\section*{Residence time, adatom density and diffusion length before re-evaporation}

\subsection*{Statement}

A uniform flux $F$ of atoms (per unit area and time) falls from time $t=0$ on a flat, initially empty substrate at temperature $T$. Write $\beta=1/(kT)$, with $k$ the Boltzmann constant. The premises are the following.
\begin{enumerate}
\item Every arriving atom is adsorbed. No islands are present, and the adatoms do not interact.
\item An adatom desorbs at the constant rate $\nu e^{-\beta E_a}$, where the adsorption energy $E_a$ is counted positive for binding.
\item Independently of desorption, it jumps at the constant rate $\Gamma=\nu_d e^{-\beta E_d}$, all directions counted together. Each jump has length $a$ and a uniformly random direction, independent of earlier jumps.
\item One adsorption energy and one diffusion barrier $E_d$ describe the whole surface. These energies, the attempt frequencies $\nu$ and $\nu_d$, and $a$ do not depend on temperature.
\end{enumerate}
Then the mean residence time is
\begin{equation}\label{eq:tau}
\tau=\frac{1}{\nu}\exp\left(\frac{E_a}{kT}\right),
\end{equation}
and the adatom density $n$ saturates according to
\begin{equation}\label{eq:n}
n(t)=F\tau\left(1-e^{-t/\tau}\right)\;\longrightarrow\; n_1=F\tau .
\end{equation}
The diffusion coefficient is $D=D_0e^{-\beta E_d}$ with $D_0=a^2\nu_d/4$. The diffusion length, defined as $\sqrt{D\tau}$, is
\begin{equation}\label{eq:lam}
\lambda=\sqrt{D\tau}=\frac{a}{2}\sqrt{\frac{\nu_d}{\nu}}\,\exp\left(\frac{E_a-E_d}{2kT}\right).
\end{equation}
The root-mean-square distance between the points of landing and desorption is $2\lambda$.

Two observables give $\tau$ and $\lambda$ separately. After the beam is shut off, the desorbing flux decays as $e^{-t/\tau}$. If the bare surface is bounded by one long, straight, stationary edge that captures every adatom reaching it, and if $\lambda\gg a$, the steady diffusion current into unit length of that edge is
\begin{equation}\label{eq:J}
J=F\lambda .
\end{equation}

\subsection*{The inverse problem}

The model is applied to Cu on amorphous SiO$_2$ at a working temperature of $400\,^\circ$C. The readings below are made for the exercise and rounded to two figures, so everything inferred from them describes the model and not the real interface. They are the decay time $\tau_i$ and the current $J_i$ into the edge of a Cu pad, at $N=5$ temperatures centred on the working temperature.

\begin{center}
\begin{tabular}{cccc}
\hline
$T_i$ (K) & $\beta_i$ (eV$^{-1}$) & $\tau_i$ ($\mu$s) & $J_i$ (cm$^{-1}$\,s$^{-1}$)\\
\hline
$633.15$ & $18.328$ & $4.7$ & $3.0 \times 10^{7}$\\
$653.15$ & $17.767$ & $2.5$ & $2.7 \times 10^{7}$\\
$673.15$ & $17.239$ & $1.7$ & $2.2 \times 10^{7}$\\
$693.15$ & $16.742$ & $0.98$ & $2.1 \times 10^{7}$\\
$713.15$ & $16.272$ & $0.66$ & $1.7 \times 10^{7}$\\
\hline
\end{tabular}
\end{center}

The flux is the same in all runs and is read once, as $F=2.0 \times 10^{13}$~cm$^{-2}$\,s$^{-1}$. The errors of $\ln\tau_i$, $\ln J_i$ and $\ln F$ are mutually independent and have zero mean. Their standard deviations, rounding included, are $\sigma_\tau=0.05$, $\sigma_J=0.04$ and $\sigma_F=0.10$; to first order these are the relative errors of the readings. The temperatures are taken as correct, apart from a common offset that is treated separately.

Sought are $E_a$, $E_d$, $\nu$ and $D_0$, and the values of $\tau$, $n_1$, $\lambda$ and $D$ at the working temperature, each with its error.

\subsection*{Solution}

Logarithms of dimensional quantities refer to their values in centimetres and seconds, and a bar denotes the mean over the $N$ runs. Define
\begin{equation}\label{eq:def}
Y_i=\ln\tau_i,\qquad Z_i=\ln\frac{J_i}{F},\qquad u_i=\beta_i-\bar\beta,\qquad S=\sum_i u_i^2 .
\end{equation}
The least-squares estimates are
\begin{equation}\label{eq:est}
\begin{aligned}
E_a&=\frac1S\sum_i u_iY_i, & \ln\nu&=E_a\bar\beta-\bar Y,\\
E_d&=\frac1S\sum_i u_i\,(Y_i-2Z_i), & \ln D_0&=E_d\bar\beta+2\bar Z-\bar Y .
\end{aligned}
\end{equation}
The errors of the energies do not contain the flux error:
\begin{equation}\label{eq:errE}
\sigma(E_a)=\frac{\sigma_\tau}{\sqrt S},\qquad
\sigma(E_d)=\sqrt{\frac{\sigma_\tau^2+4\sigma_J^2}{S}},\qquad
\sigma(E_a-E_d)=\frac{2\sigma_J}{\sqrt S}.
\end{equation}
With $g(\beta)=1/N+(\beta-\bar\beta)^2/S$, the fitted quantities at any $\beta$ have the variances
\begin{equation}\label{eq:errQ}
\begin{aligned}
\sigma^2(\ln\tau)&=\sigma_\tau^2g, & \sigma^2(\ln n_1)&=\sigma_\tau^2g+\sigma_F^2,\\
\sigma^2(\ln\lambda)&=\sigma_J^2g+\sigma_F^2, & \sigma^2(\ln D)&=(\sigma_\tau^2+4\sigma_J^2)\,g+4\sigma_F^2 .
\end{aligned}
\end{equation}
The variances of $\ln\nu$ and $\ln D_0$ are those of $\ln\tau$ and $\ln D$ at $\beta=0$.

The readings give $\bar\beta=17.270$~eV$^{-1}$, $S=2.643$~eV$^{-2}$, $\bar Y=-13.304$ and $\bar Z=-13.678$. With errors of one standard deviation, the energies are
\begin{equation}\label{eq:values}
\begin{aligned}
E_a&=(0.947\pm 0.031)\ \mathrm{eV},\\
E_d&=(0.408\pm 0.058)\ \mathrm{eV},\\
E_a-E_d&=(0.539\pm 0.049)\ \mathrm{eV}.
\end{aligned}
\end{equation}
The prefactors, and the four quantities at the working temperature, are as follows.

\begin{center}
\begin{tabular}{llc}
\hline
Quantity & Value & Standard deviation of the logarithm\\
\hline
$\nu$ & $7.6 \times 10^{12}$ s$^{-1}$ & $0.53$\\
$D_0$ & $9.1 \times 10^{-4}$ cm$^2$/s & $1.0$\\
$\tau$ & $1.62$ $\mu$s & $0.022$\\
$n_1$ & $3.2 \times 10^{7}$ cm$^{-2}$ & $0.10$\\
$\lambda$ & $11.4$ nm & $0.10$\\
$D$ & $8.0 \times 10^{-7}$ cm$^2$/s & $0.20$\\
\hline
\end{tabular}
\end{center}

Since the fitted $E_a$ exceeds $E_d$, heating shortens the diffusion length although it raises $D$. Across the range of the data the fitted $\lambda$ falls from $15.3$~nm to $8.8$~nm.

The plot below shows $\ln(Q/Q_w)$ against $\beta$ for the fitted $Q=\tau$, $\lambda$ and $D$, together with the readings $\tau_i$ and $J_i/F$; here $Q_w$ is the fitted value at the working temperature, so the lines cross at $\beta=17.239$~eV$^{-1}$. Their slopes are $E_a=0.947$~eV for $\tau$, $(E_a-E_d)/2=0.27$~eV for $\lambda$ and $-E_d=-0.408$~eV for $D$. Towards higher temperature, on the left, $\tau$ falls faster than $D$ rises, and $\lambda=\sqrt{D\tau}$ therefore decreases.

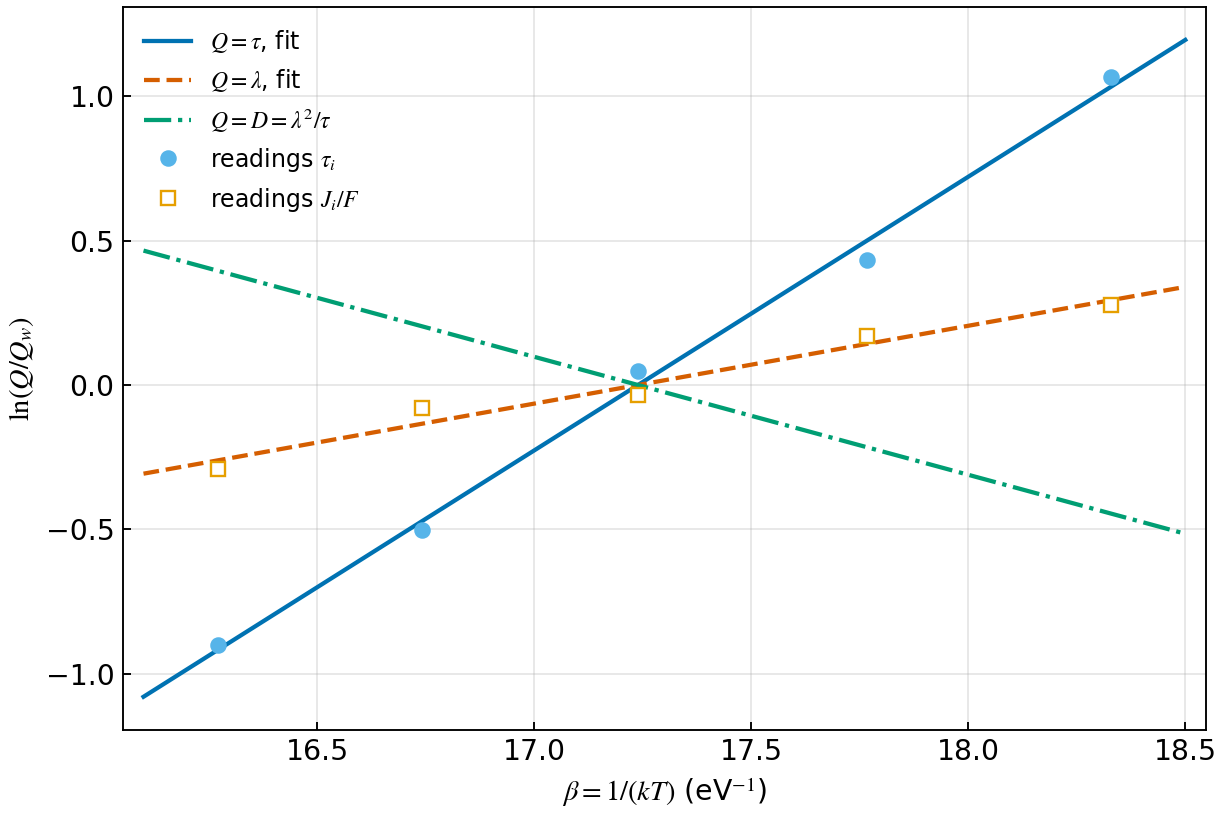

\subsection*{Proof of the forward relations}

\emph{Residence time and density.} Denote the desorption rate by $1/\tau$. The probability $P$ that an atom is still adsorbed a time $t$ after landing obeys $dP/dt=-P/\tau$, so $P=e^{-t/\tau}$. Lifetimes have the probability density $P/\tau$ and the mean
\begin{equation}
\int_0^\infty \frac{t}{\tau}\,e^{-t/\tau}\,dt=\tau ,
\end{equation}
which with the second premise proves \eqref{eq:tau}. Atoms that landed in the interval $dt'$ contribute $F\,P(t-t')\,dt'$ to the density at time $t$. Hence
\begin{equation}
n(t)=\int_0^t F e^{-(t-t')/\tau}\,dt'=F\tau\left(1-e^{-t/\tau}\right),
\end{equation}
which is \eqref{eq:n} and solves $dn/dt=F-n/\tau$. In the steady state the desorbing flux $n_1/\tau$ equals $F$, so no further material accumulates. With the beam off, $dn/dt=-n/\tau$, and both $n$ and the desorbing flux decay as $e^{-t/\tau}$.

\emph{Diffusion.} A jump vector $\mathbf l$ has $\langle\mathbf l\rangle=0$, $\langle l_x^2\rangle=\langle l_y^2\rangle=a^2/2$ and $\langle l_xl_y\rangle=0$. Jumps change the local density at the rate $\Gamma[\langle n(\mathbf r+\mathbf l)\rangle-n(\mathbf r)]$. For a density that varies slowly over the distance $a$, expansion to second order in $\mathbf l$ gives
\begin{equation}\label{eq:diff}
\frac{\partial n}{\partial t}=F-\frac n\tau+D\nabla^2n,\qquad D=\frac{\Gamma a^2}{4}.
\end{equation}
Multiplying this $D$ by \eqref{eq:tau} and taking the square root proves \eqref{eq:lam}.

Different jumps are uncorrelated, so $m$ jumps give the mean square displacement $ma^2$. An atom of lifetime $t$ makes $\Gamma t$ jumps on average. The average over lifetimes is therefore
\begin{equation}
\langle r^2\rangle=\int_0^\infty a^2\Gamma t\,\frac{e^{-t/\tau}}{\tau}\,dt=a^2\Gamma\tau=4\lambda^2 .
\end{equation}
The root-mean-square displacement is thus $2\lambda$, and the mean number of jumps before desorption is $\Gamma\tau=4\lambda^2/a^2$.

\emph{Edge current.} Let the bare surface occupy $x>0$, with $n=0$ at the edge $x=0$. The bounded steady solution of \eqref{eq:diff} is
\begin{equation}
n(x)=F\tau\left(1-e^{-x/\lambda}\right).
\end{equation}
It varies slowly over a jump when $\lambda\gg a$, and it tends to $n_1$ far from the edge. The current into the edge is $D\,dn/dx$ at $x=0$, that is, $DF\tau/\lambda=F\lambda$, which proves \eqref{eq:J}. The edge collects as many atoms as land on a strip of width $\lambda$.

\subsection*{Proof of the estimates}

By \eqref{eq:tau}, \eqref{eq:lam} and \eqref{eq:J}, error-free readings lie on two straight lines:
\begin{equation}\label{eq:lines}
Y=-\ln\nu+E_a\beta,\qquad Z=\frac12\ln\frac{D_0}{\nu}+\frac{E_a-E_d}{2}\,\beta .
\end{equation}
The flux error moves all $Z_i$ together and is absorbed in the intercept. The remaining errors are independent and of equal variance within each series, so each line is fitted with equal weights. Because $\sum_i u_i=0$, the minimum of $\sum_i(Y_i-A-Bu_i)^2$ lies at $A=\bar Y$ and $B=\sum_i u_iY_i/S$, and likewise for $Z$. The first line yields $E_a$ and $\ln\nu$. The combination $Y-2Z=-\ln D=-\ln D_0+E_d\beta$ yields $E_d$ and $\ln D_0$, completing \eqref{eq:est}.

The sums of squared residuals, divided by $\sigma_\tau^2$ and $\sigma_J^2$, are $\chi^2=3.7$ for $Y$ and $\chi^2=3.8$ for $Z$. For a straight line with independent errors of the stated variance, each has the expectation $N-2=3$.

Equation \eqref{eq:lines} also shows what the data cannot separate. The edge currents by themselves determine $E_a-E_d$ but neither energy. The parameters $a$ and $\nu_d$ enter through their combination $D_0$ and cannot be found individually. At a single temperature, replacing $E_a$ by $E_a+\Delta$ and $\nu$ by $\nu e^{\beta\Delta}$ leaves both readings unchanged. A guessed $\nu$ that is too large by a factor of ten would therefore raise $E_a$ by $kT\ln10=0.134$~eV at the working temperature, which is more than the error in \eqref{eq:values}.

\subsection*{Proof of the error formulas}

Let $\epsilon_i$, $\eta_i$ and $\phi$ be the errors of $\ln\tau_i$, $\ln J_i$ and $\ln F$. Then $\delta Y_i=\epsilon_i$ and $\delta Z_i=\eta_i-\phi$. The estimates \eqref{eq:est} are linear in $Y_i$ and $Z_i$, and $\phi$ drops out of the slopes because $\sum_i u_i=0$:
\begin{equation}
\delta E_a=\frac1S\sum_i u_i\epsilon_i,\qquad
\delta E_d=\frac1S\sum_i u_i(\epsilon_i-2\eta_i).
\end{equation}
Variances of independent terms add, and $\sum_i(u_i/S)^2=1/S$. This proves \eqref{eq:errE}, the $\epsilon_i$ cancelling in $E_a-E_d$. The shared $\epsilon_i$ give the two energies the covariance $\sigma_\tau^2/S$ and the correlation coefficient $\sigma_\tau/(\sigma_\tau^2+4\sigma_J^2)^{1/2}=0.53$. The difference $E_a-E_d$ is consequently better determined than $E_d$ itself.

The fitted value of $Y$ at any $\beta$ is $\sum_i w_iY_i$, and that of $Z$ is $\sum_i w_iZ_i$, with
\begin{equation}
w_i=\frac1N+\frac{(\beta-\bar\beta)\,u_i}{S},\qquad \sum_i w_i=1,\qquad \sum_i w_i^2=g(\beta).
\end{equation}
Using $n_1=F\tau$ and $D=\lambda^2/\tau$, one finds
\begin{equation}
\begin{aligned}
\delta\ln\tau&=\sum_i w_i\epsilon_i, & \delta\ln n_1&=\sum_i w_i\epsilon_i+\phi,\\
\delta\ln\lambda&=\sum_i w_i\eta_i-\phi, & \delta\ln D&=\sum_i w_i(2\eta_i-\epsilon_i)-2\phi .
\end{aligned}
\end{equation}
Squaring and averaging proves \eqref{eq:errQ}. At $\beta=0$ one has $\tau=1/\nu$ and $D=D_0$, which gives the errors of the prefactors.

At the working temperature $g=0.200$, and the flux term is the largest contribution to the variances of $\ln n_1$, $\ln\lambda$ and $\ln D$. Further runs with the same flux reading do not reduce that term. The prefactors require an extrapolation to $\beta=0$, where $g=113$, and this accounts for their larger errors.

The mean $\bar Y$ and the slope $E_a$ are uncorrelated, again because $\sum_i u_i=0$. By \eqref{eq:est}, $E_a$ and $\ln\nu$ then have the covariance $\bar\beta\sigma_\tau^2/S$ and the correlation coefficient
\begin{equation}
\rho=\left(1+\frac{S}{N\bar\beta^2}\right)^{-1/2}=0.9991.
\end{equation}
Their errors largely cancel in $\ln\tau=\beta E_a-\ln\nu$. Adding them as if they were independent would give $\sigma(\ln\tau)=0.75$ at the working temperature, in place of $0.022$.

\emph{Temperature offset.} Suppose that every true temperature exceeds the recorded one by $\delta T$. To first order the true inverse thermal energies are $\beta_i-k\beta_i^2\,\delta T$, while the fit uses $\beta_i$. Since $\sum_i u_i\beta_i^2=2\bar\beta S+\sum_i u_i^3$, both fitted energies are shifted by the same fraction:
\begin{equation}
\frac{\delta E_a}{E_a}=\frac{\delta E_d}{E_d}=-k\,\delta T\left(2\bar\beta+\frac1S\sum_i u_i^3\right).
\end{equation}
An assumed offset of $3$~K lowers the fitted energies by $0.89$\,\%, that is, $E_a$ by $8.5$~meV and $E_d$ by $3.7$~meV. Both shifts are smaller than the standard deviations in \eqref{eq:values}.

\subsection*{Consistency with the premises}

With an assumed jump length $a=0.3$~nm, the fitted $D_0$ corresponds to $\nu_d=4D_0/a^2=4.1 \times 10^{12}$~s$^{-1}$. An adatom of the model then makes on average $5800$ jumps before desorbing at the working temperature. The ratio $\lambda/a$ is smallest in the hottest run, where it is $29$, so the condition $\lambda\gg a$ of \eqref{eq:J} is met in every run.

The inferred density also bounds the probability $p$ that a given adatom, far from the edge, comes within a distance $a$ of another during its stay. On landing, and after each of its $\Gamma\tau$ jumps, it finds on average $\pi a^2n_1$ other adatoms within that distance. During its stay, on average $\pi a^2F\tau=\pi a^2n_1$ atoms land within that distance, and at most $\pi a^2n_1\Gamma\tau$ jump in. The probability of at least one encounter cannot exceed the mean number of encounters, so
\begin{equation}
p\le 2\pi a^2n_1(1+\Gamma\tau)=2\pi n_1\left(a^2+4\lambda^2\right)=0.0011
\end{equation}
at the working temperature. As long as no islands are present, more than 99 of every 100 adatoms in the model therefore re-evaporate without meeting another.